# The supply voltage of least energy-delay product

## The model gate

A CMOS gate drives a load capacitance $C$ between ground and a supply of voltage $V$. The supply sets both the energy $E$ that the gate draws and its delay $t$. Their product $P=Et$ is the energy-delay product. The problem is to find the supply $V^*$ that makes $P$ least while the transistors and the load stay the same. Four premises define the gate.

1. **Load.** $C$ is independent of voltage, and the output swings fully between $0$ and $V$.
2. **Energy.** All charge drawn from the supply goes to the load: there is no leakage, and no current passes through the pull-up and pull-down transistors at once. $E$ is the energy drawn in one full cycle, a rise and a fall of the output.
3. **Delay.** The input switches in a step, and $t$ is the time the output takes to move by $V/2$. Over that half swing the conducting transistor delivers a constant current $I$, the same for a rise and for a fall.
4. **Current.** For $V>V_T$ the current follows the alpha-power law

$$I=I_0\left(\frac{V-V_T}{V_0}\right)^{A},\qquad 1\le A\le 2 .$$

Here $V_T>0$ is the magnitude of the threshold voltage, the difference $V-V_T$ is called the overdrive, and $I_0$ is the current at a reference overdrive $V_0$. The parameters $V_T$, $A$, $I_0$ and $V_0$ are independent of $V$, and the supply may be chosen freely above $V_T$.

The two ends of the range of $A$ have names. Write the current as the channel charge per unit length times the carrier velocity, and take the charge proportional to the overdrive. If the velocity is also proportional to the overdrive, then $A=2$: the square-law device. If the velocity is fixed at a saturation value, then $A=1$: full velocity saturation.

> **Predict 1.** The charged load stores $\tfrac12CV^2$. How much energy does the supply deliver in one cycle, and how does the delay depend on $V$?

While the output voltage $u$ rises by $du$, the supply delivers the charge $C\,du$ at its own fixed voltage $V$. During the fall it delivers nothing. Hence

$$E=\int_0^V VC\,du=CV^2 . \tag{1}$$

The load stores $\int_0^V Cu\,du=\tfrac12CV^2$ of this. The other half is dissipated in the pull-up during the rise, and the stored half is dissipated in the pull-down during the fall.

A half swing moves the charge $CV/2$ at the constant current $I$, so

$$t=\frac{CV}{2I}=\frac{CV_0^A}{2I_0}\,\frac{V}{(V-V_T)^A}. \tag{2}$$

Multiplying (1) by (2) gives the function to be minimised:

$$P(V)=K\,\frac{V^3}{(V-V_T)^A},\qquad K=\frac{C^2V_0^A}{2I_0}. \tag{3}$$

Two of the three powers of $V$ in the numerator come from the energy. The third comes from the charge that has to be moved during the delay.

> **Predict 2.** What does $P$ do just above threshold, and what does it do at a very large supply? Which of $C$, $I_0$, $V_T$ and $A$ can enter $V^*$?

As $V$ falls to $V_T$ the denominator of (3) tends to zero and the numerator does not, so $P$ grows without bound. At large $V$ it behaves as $KV^{3-A}$, which also grows without bound because $3-A\ge1$. Being continuous, $P$ has a least value somewhere between.

With $V=zV_T$, equation (3) becomes $P=KV_T^{3-A}\,z^3/(z-1)^A$. The factor in front scales the whole curve and cannot move its minimum. So $C$ and $I_0$ drop out, and $V^*$ is $V_T$ times a function of $A$. Each of the two routes below starts from (3) and finds that function.

## Route 1: balance the sensitivities

### Measure each change as a fraction

For a positive, differentiable function $f(V)$, define its sensitivity to the supply as

$$S_f=\frac{V}{f}\,\frac{df}{dV}=\frac{d\ln f}{d\ln V}.$$

It is the fractional change of $f$ per fractional change of $V$, in the limit of small changes. Logarithms turn products into sums and powers into multiples, so $S_{fg}=S_f+S_g$ and $S_{f^n}=nS_f$. A constant has sensitivity $0$, and $V$ itself has sensitivity $1$.

> **Predict 3.** Find $S_E$. Then decide whether the sensitivity of the overdrive is larger or smaller than $1$, and what sign $S_t$ has.

Equation (1) gives $S_E=2$ at every supply. The overdrive has derivative $1$, so its sensitivity is $V/(V-V_T)$. This exceeds $1$, because a given increment is a larger fraction of the overdrive than of the supply. By (2), the delay is a constant times $V$ times the overdrive to the power $-A$, so

$$S_t=1-\frac{AV}{V-V_T}=-\frac{(A-1)V+V_T}{V-V_T}. \tag{4}$$

For $A\ge1$ the last numerator is positive, so $S_t<0$. Raising the supply shortens the delay and increases the energy throughout the range $V>V_T$.

### Find the balance

> **Predict 4.** What value must $S_t$ take where $P$ is stationary? Use (4) to solve for that supply before reading on.

Since $P=Et$, its sensitivity is $S_P=S_E+S_t$. At a stationary point this sum vanishes:

$$S_E+S_t=0 . \tag{5}$$

So $S_t=-2$ there. To first order, a small fractional rise of the supply then adds twice that fraction to the energy and takes twice that fraction from the delay. Inserting (4),

$$S_P=3-\frac{AV}{V-V_T}=\frac{(3-A)V-3V_T}{V-V_T}. \tag{6}$$

The numerator is linear in $V$ and has one zero:

$$\boxed{V^*=\frac{3V_T}{3-A}} \tag{7}$$

The overdrive at this supply is

$$V^*-V_T=\frac{3V_T-(3-A)V_T}{3-A}=\frac{AV_T}{3-A}. \tag{8}$$

It is positive, so $V^*$ lies in the range where the current law applies.

### Show that the balance is the minimum

> **Predict 5.** A vanishing slope can mark a minimum, a maximum or an inflection. How can (6) settle the matter without a second derivative?

By (7), $3V_T=(3-A)V^*$, so (6) factorises:

$$S_P=(3-A)\,\frac{V-V^*}{V-V_T}.$$

Both $3-A$ and $V-V_T$ are positive, and $dP/dV=PS_P/V$ has the sign of $S_P$. Thus $P$ falls strictly from $V_T$ to $V^*$ and rises strictly beyond it. The stationary point is the unique global minimum.

Its value follows from putting (7) and (8) into (3):

$$P^*=K\,\frac{27V_T^3}{(3-A)^3}\,\frac{(3-A)^A}{A^AV_T^A}=K\,\frac{27V_T^{3-A}}{A^A(3-A)^{3-A}}. \tag{9}$$

One more derivative gives the shape of the minimum. Let $\delta=\ln(V/V^*)$. The first derivative of $\ln P$ with respect to $\delta$ is $S_P$, and the second is

$$V\frac{dS_P}{dV}=\frac{AVV_T}{(V-V_T)^2}.$$

By (7) and (8) this equals $3(3-A)/A$ at $V^*$. Taylor's theorem then gives

$$\ln\frac{P}{P^*}=\frac{3}{2}\,\frac{3-A}{A}\,\delta^2+O(\delta^3). \tag{10}$$

## Route 2: bound the product by an inequality

This route starts again from (3). It takes no derivative and uses no result of Route 1. It finds a number below which $P$ cannot fall, and then finds the supply at which $P$ reaches that number.

### Divide the supply into two shares

The supply is the sum of the threshold and the overdrive. Define their shares as

$$x=\frac{V_T}{V},\qquad y=\frac{V-V_T}{V},\qquad x+y=1 .$$

Each supply above threshold corresponds to one value of $x$ with $0<x<1$, and each such $x$ to one supply.

> **Predict 6.** Eliminate $V$ from (3) in favour of $x$ and $y$. Which powers of the two shares appear, and what is the sum of their exponents?

Substituting $V=V_T/x$ and $V-V_T=yV_T/x$ gives

$$P=K\,\frac{V_T^3}{x^3}\,\frac{x^A}{y^AV_T^A}=\frac{K\,V_T^{3-A}}{x^{3-A}\,y^{A}}. \tag{11}$$

The numerator is a constant. Making $P$ least therefore means making

$$G=x^{3-A}y^A$$

greatest. This is a product of powers of two positive numbers whose sum is fixed, and its exponents add up to $3$ whatever the value of $A$.

### Solve one case by hand

The inequality of the arithmetic and geometric means states that the product of three positive numbers is at most the cube of their average, with equality if and only if the three are equal.

> **Predict 7.** For $A=1$ the product is $G=x\cdot x\cdot y$. The three factors add up to $2x+y$, which changes with $x$. How can they be rescaled so that their sum is fixed?

Halve each factor $x$. The numbers $x/2$, $x/2$ and $y$ add up to $1$, so their average is $1/3$ and

$$\frac{x}{2}\cdot\frac{x}{2}\cdot y\le\left(\frac13\right)^3,\qquad\text{that is,}\qquad G\le\frac{4}{27}.$$

Equality requires $x/2=y$. With $x+y=1$ this means $x=2/3$, and so $V=\tfrac32V_T$. The step that worked was to divide each share by its own exponent.

### Extend the step to any exponent

For exponents that are not whole numbers, use the weighted form of the same inequality. For positive numbers $p$ and $q$, and positive weights with $w_1+w_2=1$,

$$p^{w_1}q^{w_2}\le w_1p+w_2q , \tag{12}$$

with equality if and only if $p=q$.

> **Predict 8.** Choose the weights so that the cube of the left side of (12) contains $G$. Then choose $p$ and $q$ so that the right side is a constant.

The weights are the exponents of $G$ divided by their sum:

$$w_1=\frac{3-A}{3},\qquad w_2=\frac{A}{3}.$$

Both are positive for $1\le A\le2$. Take $p=x/w_1$ and $q=y/w_2$. The right side of (12) becomes $x+y=1$, so

$$\left(\frac{x}{w_1}\right)^{w_1}\left(\frac{y}{w_2}\right)^{w_2}\le1 .$$

Cube both sides and multiply by $w_1^{3-A}w_2^A$:

$$G\le w_1^{3-A}w_2^A=\frac{(3-A)^{3-A}A^A}{27}.$$

Inserted in (11), this bound on $G$ gives, for every supply above threshold,

$$P\ge K\,\frac{27V_T^{3-A}}{A^A(3-A)^{3-A}}. \tag{13}$$

> **Predict 9.** A lower bound is a minimum if some allowed supply reaches it. Which supply reaches (13)?

Equality in (12) requires $p=q$. Their weighted average is $1$, so both equal $1$, which means $x=w_1$ and $y=w_2$. Since $0<w_1<1$, this is an allowed value of $x$, and $V=V_T/x$ gives

$$\boxed{V^*=\frac{V_T}{w_1}=\frac{3V_T}{3-A}}$$

At every other supply the inequality is strict. The minimum is therefore global and unique, and its value $P^*$ is the right side of (13). The supply agrees with (7) and the value with (9). Route 2 also gives the result a compact form: at the optimum, threshold and overdrive divide the supply in the ratio $(3-A):A$.

### Find the cost of missing the optimum

Dividing (11) by its value at the optimum gives $P/P^*=(w_1/x)^{3-A}(w_2/y)^A$. Let $r=V/V^*$, so that $x=w_1/r$ and $y=(r-w_1)/r$. Then, for $r>w_1$,

$$\frac{P}{P^*}=r^{3-A}\left(\frac{w_2\,r}{r-w_1}\right)^A=r^3\left(\frac{A}{3r-3+A}\right)^A. \tag{14}$$

The relative cost of a given relative error in the supply depends on $A$ and is independent of $V_T$ and $K$.

Equation (14) allows a further comparison of the routes. With $r=e^\delta$ its logarithm is $3\delta-A\ln[1+3(e^\delta-1)/A]$. On expansion the terms linear in $\delta$ cancel. The quadratic terms are $-\tfrac{3}{2}\delta^2+\tfrac{9}{2}\delta^2/A$, whose sum is the leading term of (10).

## Putting in numbers

> **Predict 10.** At a fixed threshold, does velocity saturation move the optimum up or down? Evaluate $V^*$ at both ends of the range of $A$.

The denominator $3-A$ shrinks as $A$ grows, so $V^*$ increases with $A$. Square-law devices have $V^*=3V_T$, and fully velocity-saturated devices have $V^*=\tfrac32V_T$. Velocity saturation moves the optimum down. By (4), a smaller $A$ makes $S_t$ less negative at each supply, so the balance $S_t=-2$ is reached closer to threshold.

Take a model gate for 65 nm CMOS with the assumed values $V_T$ = 0.35 V and $A$ = 1.25. Assume also a load $C$ = 2 fF and a current $I_0$ = 0.1 mA at the reference overdrive $V_0$ = 1 V. All the numbers that follow belong to this model.

Equation (7) gives $V^*$ = 0.600 V, which is 1.71 times the threshold. The threshold takes the share $w_1$ = 0.583 of this supply and the overdrive the share $w_2$ = 0.417. With the same threshold, the optimum would be 0.525 V for $A=1$ and 1.05 V for $A=2$. Equations (1) to (4) give the following values.

| $V$ (V) | $E$ (fJ) | $t$ (ps) | $P$ (fJ ps) | $S_t$ |
|---|---|---|---|---|
| 0.45 | 0.405 | 80.0 | 32.4 | −4.62 |
| 0.600 (optimum) | 0.720 | 33.9 | 24.4 | −2 |
| 0.8 | 1.28 | 21.7 | 27.8 | −1.22 |
| 1.2 | 2.88 | 14.7 | 42.3 | −0.765 |

In the first row $S_t<-2$, so raising the supply lowers the product. In the last two rows $S_t>-2$, so raising the supply increases it. Going from 1.2 V down to the optimum divides the energy by 4 and multiplies the delay by 2.31. The product is thereby divided by 1.73.

> **Predict 11.** The supply is set to 0.8 or to 1.2 times $V^*$, equal distances below and above the optimum. Which error costs more?

By (14), the low supply raises $P$ by 15.9 percent and the high supply raises it by 5.86 percent. The error toward threshold costs more.

The supply $V$ is varied in the figure at the fixed threshold $V_T$ = 0.35 V, and the product (3) is plotted on a logarithmic axis for three exponents, each curve divided by its own least value $P^*$. The minimum moves from 0.525 V for $A=1$ through 0.600 V for the model gate to 1.05 V for $A=2$. Each curve climbs steeply toward threshold and more gently toward high supplies.

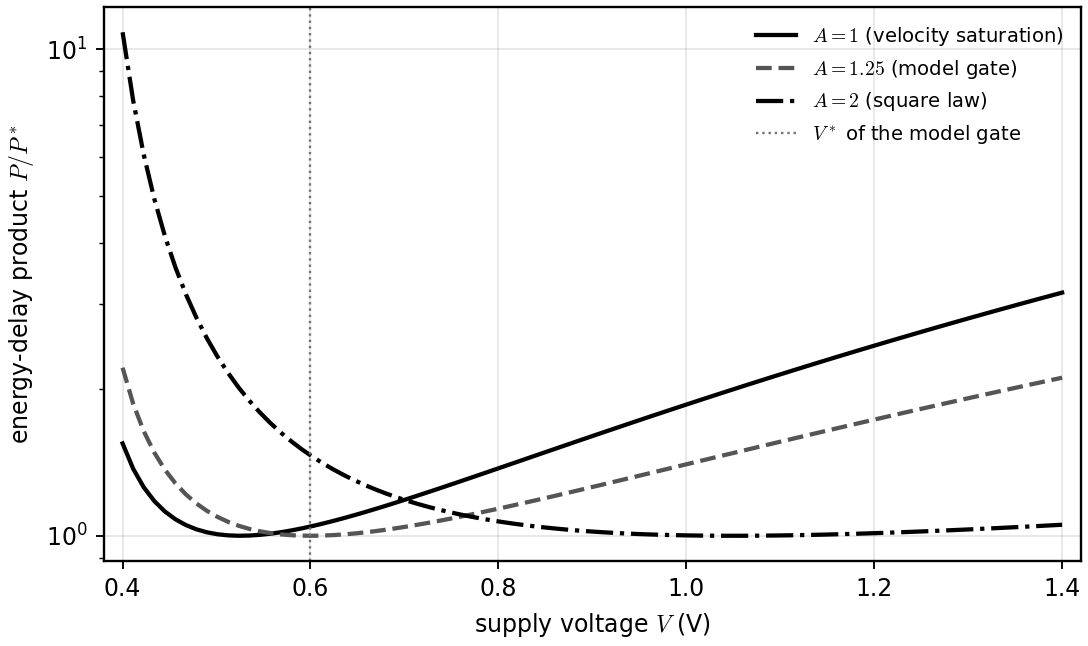

## What each route assumes

### Premises common to both

Both routes rest on (3), and so on the four premises: a constant load with a full swing, energy spent on that load alone, a constant current over the half swing, and an alpha-power law with fixed parameters. They are independent as methods, and their agreement checks the mathematics that leads from (3) to (7). It is no test of the premises that they share.

Neither route uses the value of $K$. If each gate is taken to have the energy (1) and the delay (2), a path of $n$ identical gates has $n$ times the energy and $n$ times the delay. That multiplies $K$ by $n^2$ and leaves $V^*$ in place. The same holds for any factor independent of $V$, such as the $\tfrac12$ that enters if energy is counted per transition instead of per cycle.

### Premises of Route 1

The balance condition (5) requires that $E$ and $t$ be positive and differentiable, and that the minimum lie inside the range of supplies. It requires no particular form of either function. The power laws enter afterwards, when they turn (5) into a linear equation for $V$.

The balance is a local condition. To reach a global minimum, the route needs the sign of $S_P$ over the whole range, and the factorised form of (6) provides it. That sign gives a further result: if the supply is confined to a closed interval above threshold that excludes $V^*$, the best choice is the end nearer to $V^*$.

### Premises of Route 2

Route 2 needs no derivative, but it needs more algebraic structure. The function $P$ must be a constant divided by a single product of powers of two shares, the shares must have a fixed sum, and both weights must be positive. The point of equality must also be an allowed supply. Given these, the theorem (12) delivers the location, the value and the uniqueness of the global minimum together.

Positive weights mean $0<A<3$, which contains the range of premise 4. Route 1 meets the same limits: (8) is positive for $0<A<3$, while for $A\ge3$ the numerator of (6) is negative at every supply and $P$ has no minimum.

### A changed premise that separates the routes

Alter premise 2 by letting a constant leakage current $I_L$ flow from the supply throughout a cycle of duration $Nt$, with $N$ fixed. Keep the delay (2). The energy per cycle becomes

$$E_L=CV^2+NI_LVt=CV^2\left(1+\frac{NI_L}{2I}\right).$$

> **Predict 12.** Which route still applies to the product $P_L=E_Lt$ as it stands? Does the best supply move up or down?

The new product is a sum of two terms, one proportional to $V^3/I$ and one to $V^3/I^2$. It no longer has the form (11), so the premise of Route 2 is lost.

It is still differentiable, so Route 1 applies. Let $\lambda=NI_L/(2I+NI_L)$ be the fraction of the energy that goes to leakage. The bracket in $E_L$ has sensitivity $-\lambda S_I$, where $S_I=AV/(V-V_T)$. Adding this to (6) gives

$$S_{P_L}=3-(1+\lambda)\,\frac{AV}{V-V_T}. \tag{15}$$

At the supply (7), $AV/(V-V_T)=3$, so the sensitivity there is $-3\lambda$, which is negative. Both $\lambda$ and $V/(V-V_T)$ fall as $V$ rises, so (15) increases steadily toward the positive limit $3-A$. It therefore has one zero, which is the global minimum of $P_L$, and that zero lies above $3V_T/(3-A)$.

For the model gate, assume $I_L$ = 10 nA and $N$ = 1000. Leakage then takes 22.0 percent of the energy at 0.600 V, and the zero of (15) puts the least energy-delay product at 0.681 V.